# Ga flux from lamp absorption: inferring optical depth and line-width ratio

## Problem

A Ga beam is monitored at 417 nm with a hollow-cathode lamp. The readings below are made for this exercise and rounded as data are.

| Light path | Absorbed fraction |
|---|---|
| 1 pass | $A_1=$ 0.231 |
| 4 passes | $A_4=$ 0.583 |

- Each reading has an independent standard error $\sigma=$ 0.002, rounding included.
- Both readings are taken at the same Ga flux, $F_0=$ 1.00 ± 0.02 ML/s (ML = monolayer), known independently of the absorption.

**Find** the single-pass peak optical depth $p$, the width ratio $a$ = lamp/absorber, and the calibration constant $\kappa=p/F_0$, with their errors.

**Premises**

- Lamp and absorber each have one Gaussian line, with a common centre $\nu_0$ and 1/e half-widths $\Delta_L$ and $\Delta_A$; $a=\Delta_L/\Delta_A$.
- Absorption is unsaturated. Every pass adds the same optical depth, so four passes give $4p$.
- The detector collects the whole lamp line with flat response and no background.
- $A=1-I/I_0$, with $I_0$ taken over the same path with the Ga beam shuttered. Mirror losses that do not depend on frequency cancel.

## 1. Forward model

Let $y=(\nu-\nu_0)/\Delta_L$. The normalised lamp line is $e^{-y^2}/\sqrt\pi$, and the optical depth at $y$ is $\tau e^{-a^2y^2}$, with peak value $\tau$. Hence

$$A(\tau,a)=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}e^{-y^2}\left[1-\exp\left(-\tau e^{-a^2y^2}\right)\right]dy .$$

Expand the inner exponential. The sum converges absolutely, so it may be integrated term by term:

$$\frac1{\sqrt\pi}\int_{-\infty}^{\infty} e^{-(1+na^2)y^2}dy=\frac1{\sqrt{1+na^2}},$$

$$A(\tau,a)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}\tau^n}{n!\,\sqrt{1+na^2}} .$$

For $a\to0$ this becomes Beer-Lambert, $A=1-e^{-\tau}$.

**Do the data allow $a=0$?** Beer-Lambert would give

- from one pass: $p=-\ln(1-A_1)=$ 0.263;
- from four passes: $p=-\tfrac14\ln(1-A_4)=$ 0.219.

The two differ by more than ten times their combined standard error, so a finite $a$ is needed.

## 2. Sensitivities

Define

$$B(\tau)=\tau\,\frac{\partial A}{\partial\tau}=\sum_{n\ge1}\frac{(-1)^{n+1}n\,\tau^n}{n!\,(1+na^2)^{1/2}},\qquad
V(\tau)=\sum_{n\ge1}\frac{(-1)^{n+1}n\,\tau^n}{n!\,(1+na^2)^{3/2}} .$$

Differentiating the series with respect to $a$ gives $\partial A/\partial a=-aV$. With $q=V/B$,

$$dA=B\,(d\ln\tau-a\,q\,da).$$

## 3. One solution at most

Differentiating the integral for $A$ instead gives

$$q(\tau)=2\langle y^2\rangle,\qquad \text{weight } w\propto \exp\left[-(1+a^2)y^2-\tau e^{-a^2y^2}\right].$$

Therefore

$$\frac{\partial q}{\partial\tau}=-2\,\mathrm{Cov}_w\left(y^2,e^{-a^2y^2}\right)>0,$$

because one function rises with $|y|$ and the other falls. So $q(4p)>q(p)$.

At fixed $a$, $A$ rises from 0 to 1 with $\tau$, so $A_1$ fixes one $p(a)$. Along this curve $d\ln p=a\,q(p)\,da$, and

$$\frac{dA(4p,a)}{da}=a\,B(4p)\,[q(p)-q(4p)]<0 .$$

The four-pass value falls strictly with $a$. It can equal $A_4$ at one $a$ at most.

## 4. Inversion

Write $B_1=B(p)$, $B_4=B(4p)$, and likewise $q_1,q_4$. Small changes of the two readings obey

$$\frac{\delta A_1}{B_1}=\delta\ln p-a q_1\,\delta a,\qquad \frac{\delta A_4}{B_4}=\delta\ln p-a q_4\,\delta a .$$

Solving the pair:

$$\delta a=\frac{\delta A_1/B_1-\delta A_4/B_4}{a\,(q_4-q_1)},\qquad
\delta\ln p=\frac{q_4\,\delta A_1/B_1-q_1\,\delta A_4/B_4}{q_4-q_1}.$$

With $\delta A$ = reading minus model value, these are Newton steps. Each series is summed to twenty terms.

| Step | $a$ | $p$ |
|---|---|---|
| start | 1.0 | 0.4 |
| 1 | 1.5491 | 0.51618 |
| 2 | 1.4992 | 0.50041 |
| 3 | 1.4988 | 0.50025 |
| 5 | 1.4988 | 0.50025 |

Direct integration of the forward model at the last pair returns both readings.

The width ratio $a$ is varied in the figure, which shows the optical depth $p$ that each reading alone would require, with $A_1=$ 0.231 and $A_4=$ 0.583 held fixed. The two curves start at the different Beer-Lambert values at $a=0$ and cross at $a=$ 1.50, $p=$ 0.500, the pair that satisfies both readings.

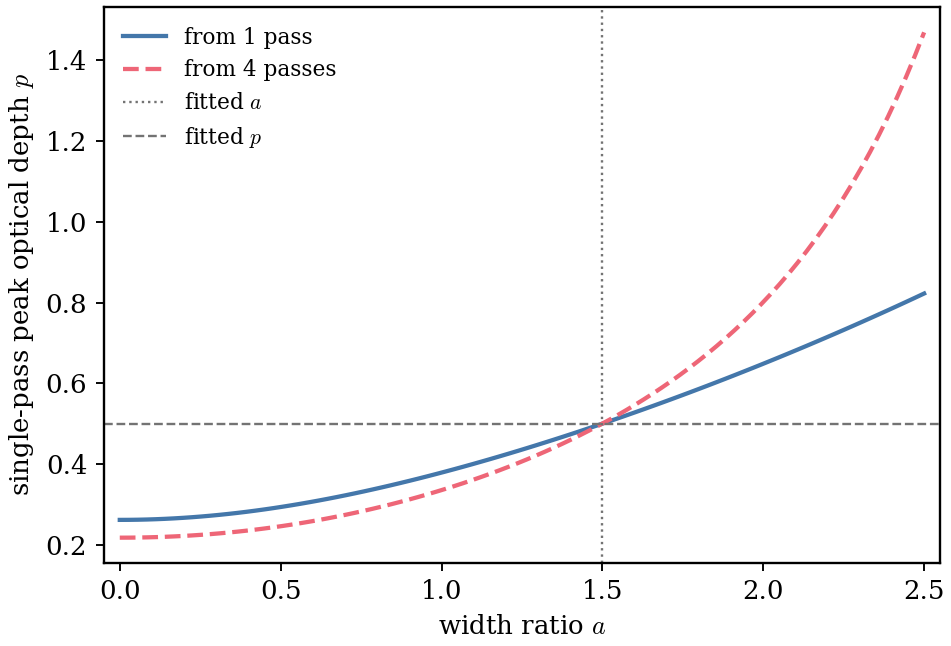

## 5. Errors

The same two formulas, with $\delta A_1$ and $\delta A_4$ now read as independent errors of standard deviation $\sigma$, give to first order

$$\sigma_a=\frac{\sigma}{a(q_4-q_1)}\sqrt{\frac1{B_1^2}+\frac1{B_4^2}},\qquad
\sigma_p=\frac{p\,\sigma}{q_4-q_1}\sqrt{\frac{q_4^2}{B_1^2}+\frac{q_1^2}{B_4^2}},$$

$$\mathrm{Cov}(p,a)=\frac{p\,\sigma^2}{a(q_4-q_1)^2}\left(\frac{q_4}{B_1^2}+\frac{q_1}{B_4^2}\right)>0 .$$

At the solution:

| Quantity | 1 pass | 4 passes |
|---|---|---|
| $B$ | 0.190 | 0.272 |
| $q$ | 0.361 | 0.573 |

- $\sigma_a=$ 0.040, $\sigma_p=$ 0.015.
- Correlation coefficient: 0.981. A wider assumed lamp line is offset by a larger optical depth.
- If $a$ were known without error, the one-pass reading alone would give $\sigma_p=p\sigma/B_1=$ 0.0053. Having to infer $a$ makes the error of $p$ larger.

For $\kappa=p/F_0$, the flux error is independent of the absorption errors:

$$\left(\frac{\sigma_\kappa}{\kappa}\right)^2=\left(\frac{\sigma_p}{p}\right)^2+\left(\frac{\sigma_F}{F_0}\right)^2 .$$

## 6. Answer

- $a=$ 1.50 ± 0.04
- $p=$ 0.500 ± 0.015
- $\kappa=$ 0.500 ± 0.018 s/ML

**Meaning of $a$.** Define an effective temperature for each line by $k_BT=m\langle v_\parallel^2\rangle$, with $v_\parallel$ the atomic velocity along the light path. If both widths are purely Doppler, $\Delta\propto\sqrt{T/m}$ with the same mean $m$, so $T_L/T_A=a^2=$ 2.25 ± 0.12.

**Calibration curve.** For $N$ passes at flux $F$, with the lamp line, beam geometry and Ga velocity distribution unchanged, $\tau=N\kappa F$ and

$$A=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}(N\kappa F)^n}{n!\,\sqrt{1+na^2}} .$$